# At what angle, and with what radius, does a driven-in junction end under the mask?

**Question.** I am drawing the cross-section of a planar diode: phosphorus in uniformly doped p-type silicon. A fixed dose lies on the open part of the surface, beside a long straight mask edge. I then drive it in with the whole surface sealed. The junction spreads sideways under the mask and ends at the surface there. At what angle does it end, and what is its radius of curvature at that tip? May I use the lateral distance from the mask edge as the radius, or should I use the junction depth?

---

**Answer.** The junction meets the surface at a right angle. Let $L=2\sqrt{Dt}$, and let the tip lie at lateral distance $x_t=L\xi$ from the mask edge. Its radius of curvature is

$$R=\frac{L\,e^{-\xi^2}}{\sqrt{\pi}\,\operatorname{erfc}\xi}.$$

This is larger than the lateral distance $x_t$ and smaller than the depth $z_j$ of the flat part of the junction. For large $\xi$ it tends to $x_t$. The derivation follows.

## Premises and conventions

The mask edge is the $y$ axis. The open surface is $x<0$, the masked surface is $x>0$, and $z\ge 0$ measures depth into the silicon. I use these premises:

1. The edge is straight and unlimited in $y$, and the window extends to $x\to-\infty$. The concentration $C$ therefore depends on $x$, $z$ and $t$.
2. The diffusivity $D$ is constant and isotropic, and the dopant moves by Fick's law alone.
3. At $t=0$ the dose $Q$ per unit area lies in a vanishingly thin layer at $z=0$, $x<0$. There is no phosphorus elsewhere.
4. During the drive-in no phosphorus crosses $z=0$, either in the window or under the mask.
5. The acceptor concentration $N_A$ is uniform and constant. The junction is the metallurgical one, the curve $C=N_A$.

The problem to solve is thus

$$\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial z^2}\right),\qquad \left.\frac{\partial C}{\partial z}\right|_{z=0}=0 .$$

## Step 1: the concentration

Start with a line source parallel to the edge at $(x',0)$, with $m$ atoms per unit length. In an unbounded medium it spreads as

$$\frac{m}{4\pi Dt}\exp\left[-\frac{(x-x')^2+z^2}{4Dt}\right].$$

This function is even in $z$, so its flux through $z=0$ vanishes and half of the atoms lie on each side. If all $m$ atoms are to remain in $z\ge0$, the function must be doubled. With $4Dt=L^2$ the half-space source is

$$\frac{2m}{\pi L^2}\exp\left[-\frac{(x-x')^2+z^2}{L^2}\right].$$

The deposited layer is a row of such sources with $m=Q\,dx'$ and $x'<0$. The diffusion equation and the boundary condition are linear, so the contributions add:

$$C=\frac{2Q}{\pi L^2}\,e^{-z^2/L^2}\int_{-\infty}^{0}e^{-(x-x')^2/L^2}\,dx'.$$

The substitution $s=(x-x')/L$ turns the integral into

$$L\int_{x/L}^{\infty}e^{-s^2}ds=\frac{\sqrt\pi}{2}\,L\operatorname{erfc}\frac{x}{L}.$$

Hence

$$C(x,z,t)=\frac{Q}{\sqrt\pi\,L}\,\operatorname{erfc}\left(\frac{x}{L}\right)e^{-z^2/L^2}.$$

The initial condition can be checked directly. Integration over depth gives the local dose $\tfrac12Q\operatorname{erfc}(x/L)$. As $t\to0$ this tends to $Q$ for $x<0$ and to zero for $x>0$, while $C\to0$ at every fixed $z>0$.

Far inside the window $\operatorname{erfc}(x/L)\to2$, so the surface concentration there is

$$S=\frac{2Q}{\sqrt\pi\,L}.$$

## Step 2: where the junction lies

Setting $C=N_A$ gives

$$\operatorname{erfc}\left(\frac{x}{L}\right)e^{-z^2/L^2}=\frac{2N_A}{S}.$$

At the surface, $z=0$, the tip coordinate $\xi=x_t/L$ obeys

$$\operatorname{erfc}\xi=\frac{2N_A}{S}=\frac{\sqrt\pi\,L N_A}{Q}.$$

The function $\operatorname{erfc}$ falls strictly from 2 to 0. There is therefore exactly one tip if $0<N_A<S$. It lies under the mask, $\xi>0$, if $N_A<S/2$.

Eliminating the concentrations and taking the logarithm gives the whole junction curve in terms of $\xi$:

$$\ln\operatorname{erfc}\left(\frac{x}{L}\right)-\frac{z^2}{L^2}=\ln\operatorname{erfc}\xi .$$

For $x\to-\infty$ it flattens out at the depth

$$z_j=L\sqrt{\ln\frac{2}{\operatorname{erfc}\xi}}=L\sqrt{\ln\frac{S}{N_A}} .$$

## Step 3: the right angle

Define the positive function

$$h(\eta)=\frac{e^{-\eta^2}}{\sqrt\pi\,\operatorname{erfc}\eta}.$$

Since $\dfrac{d}{d\eta}\operatorname{erfc}\eta=-\dfrac{2}{\sqrt\pi}e^{-\eta^2}$, we have

$$\frac{d}{d\eta}\ln\operatorname{erfc}\eta=-2h(\eta).$$

This derivative never vanishes, so the junction can be written as $x=X(z)$ with $X(0)=x_t$. That form suits the tip, where the other choice, $z$ as a function of $x$, has an infinite slope. Differentiating the junction equation with respect to $z$ gives

$$-\frac{2}{L}\,h\left(\frac{X}{L}\right)X'(z)-\frac{2z}{L^2}=0,$$

and therefore

$$X'(z)=-\frac{z}{L\,h(X/L)} .$$

At the surface $X'(0)=0$. The tangent points along $z$, perpendicular to the mask. For $z>0$ the slope $X'$ is negative, so the junction bends back towards the window as it goes deeper.

The angle follows from the sealed surface: $\partial C/\partial z=0$ there, while $\partial C/\partial x\ne0$. The concentration gradient lies along the surface, and the contour is perpendicular to the gradient.

## Step 4: the radius

Differentiate $X'$ once more. By the product rule,

$$X''(z)=-\frac{1}{L\,h(X/L)}-\frac{z}{L}\,\frac{d}{dz}\left[\frac{1}{h(X/L)}\right].$$

The second term vanishes at $z=0$, which leaves

$$X''(0)=-\frac{1}{L\,h(\xi)} .$$

The curvature of a plane curve $x=X(z)$ is $|X''|/(1+X'^2)^{3/2}$. At the tip $X'=0$, so the denominator is 1 and

$$\boxed{R=\frac{1}{|X''(0)|}=L\,h(\xi)=\frac{L\,e^{-\xi^2}}{\sqrt\pi\,\operatorname{erfc}\xi}}$$

The negative sign of $X''$ puts the centre of curvature on the window side of the tip, at $(x_t-R,\,0)$. This is the radius in the cross-section perpendicular to the mask edge. Along $y$ the junction is straight.

The result can also be read as a statement about the lateral profile. At the surface $\partial\ln C/\partial x=-2h(x/L)/L$, so

$$R=\frac{L^2}{2}\left|\frac{\partial\ln C}{\partial x}\right|_{\rm tip}=2Dt\left|\frac{\partial\ln C}{\partial x}\right|_{\rm tip}.$$

At a given $Dt$, a steeper relative fall of the concentration along the surface means a larger radius.

## Step 5: lateral distance or junction depth?

Your two candidates turn out to be bounds. To show this, take $s$ distributed over $s>\xi$ with a weight proportional to $e^{-s^2}$, and denote averages by angle brackets. The normalising integral is

$$I=\int_\xi^\infty e^{-s^2}ds=\frac{\sqrt\pi}{2}\operatorname{erfc}\xi .$$

The mean is

$$\langle s\rangle=\frac1I\int_\xi^\infty s\,e^{-s^2}ds=\frac{e^{-\xi^2}}{2I}=h(\xi).$$

So $R/L$ is the mean of $s$ over the Gaussian tail beyond the tip. Every $s$ in that tail exceeds $\xi$, hence $h(\xi)>\xi$ and

$$R>x_t .$$

Integration by parts gives the second moment:

$$\langle s^2\rangle=\frac1I\left[\frac{\xi e^{-\xi^2}}{2}+\frac I2\right]=\xi h+\frac12 .$$

The variance is positive, so

$$\frac12+\xi h-h^2>0\quad\Longrightarrow\quad h(h-\xi)<\frac12 .$$

**The limit of large $\xi$.** Multiplying the last inequality by $L^2$ and dividing by $R=Lh$ yields

$$0<R-x_t<\frac{L^2}{2R}.$$

For $\xi>0$ we may use $R>x_t$ on the right and divide by $x_t$:

$$0<\frac{R}{x_t}-1<\frac{1}{2\xi^2}.$$

Thus $R/x_t\to1$ as $\xi\to\infty$. At fixed $L$ the difference $R-x_t$ also tends to zero, and the centre of curvature moves to the mask edge. At finite $\xi$ the centre lies at $x_t-R<0$, inside the window.

**The depth as an upper bound.** Differentiating $\ln h=-\xi^2-\ln\operatorname{erfc}\xi-\tfrac12\ln\pi$ gives

$$h'=2h(h-\xi).$$

By the two inequalities above, $0<h'<1$. Now consider

$$G(\xi)=\frac{z_j^2-R^2}{L^2}=\ln\frac{2}{\operatorname{erfc}\xi}-h^2,$$

whose derivative is

$$G'=2h-2hh'=2h(1-h')>0 .$$

As $\xi\to-\infty$, $\operatorname{erfc}\xi\to2$ and $h\to0$, so $G\to0$. Since $G$ rises from zero, it is positive for every finite $\xi$. Together with the lower bound,

$$x_t<R<z_j .$$

A quarter circle of radius $z_j$ would therefore make the tip too blunt, and a circle of radius $x_t$ would make it too sharp.

The two candidates close in on the true radius from opposite sides as the tip moves further under the mask. The curves show $x_t/R$ and $z_j/R$ against $\xi$, the only parameter on which these ratios depend. At $\xi=1$ the lateral distance is 0.76 times the radius and the junction depth 1.2 times, whereas at the mask edge, $\xi=0$, the lateral distance is no guide to the radius at all.

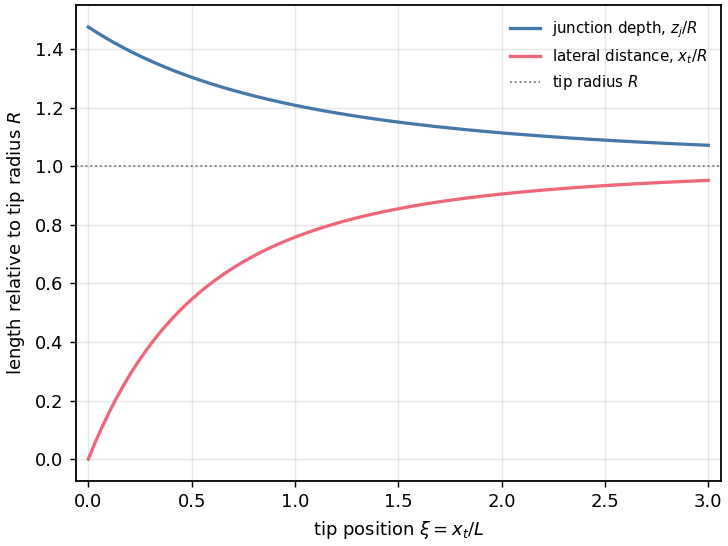

## Step 6: how the radius changes during the drive

With fixed dose and background, $\xi$ changes with time. Insert $\operatorname{erfc}\xi=\sqrt\pi\,LN_A/Q$ into the boxed result. The length $L$ cancels:

$$R=\frac{Q}{\pi N_A}\,e^{-\xi^2}.$$

As $L$ grows, $\operatorname{erfc}\xi$ grows and $\xi$ falls. While the tip is under the mask, $\xi>0$, the radius therefore increases with time. It reaches its maximum $Q/(\pi N_A)$ when the tip has returned to the mask edge, $\xi=0$, and decreases after that.

## Numerical illustration: a phosphorus planar diode

Take a phosphorus dose of 10¹⁴ cm⁻², a p-type silicon background of 10¹⁶ cm⁻³ and a drive of 7200 s. The diffusivity is an assumed constant, 1.5 × 10⁻¹³ cm²/s, so the lengths below are those of the model diode.

**Diffusion length and surface concentration.** The length is $L=2\sqrt{Dt}=$ 657 nm. Far inside the window the surface concentration is $S=2Q/(\sqrt\pi L)=$ 1.72 × 10¹⁸ cm⁻³.

**Tip position.** The condition $\operatorname{erfc}\xi=2N_A/S=$ 0.0116 has the root $\xi=$ 1.78. The tip lies $x_t=L\xi=$ 1170 nm from the mask edge, under the mask.

**Radius.** The boxed formula gives $h(\xi)=$ 2.01 and

$R=L\,h(\xi)=$ **1320 nm**.

**Bounds.** The flat junction depth is $z_j=L\sqrt{\ln(S/N_A)}=$ 1490 nm, so $x_t<R<z_j$ holds. The radius exceeds the lateral distance by 149 nm, below the limit $L^2/(2R)=$ 163 nm. This excess is also the distance of the centre of curvature from the mask edge, on the window side.

**Check on the drawn curve.** At a depth of 300 nm, the junction equation of Step 2 puts the junction 34.5 nm back from the tip towards the window. A circle of radius $R$ with its centre on the surface gives $R-\sqrt{R^2-z^2}=$ 34.5 nm at the same depth. For your cross-section, start the junction perpendicular to the surface at $x_t$ and draw its first part with this circle.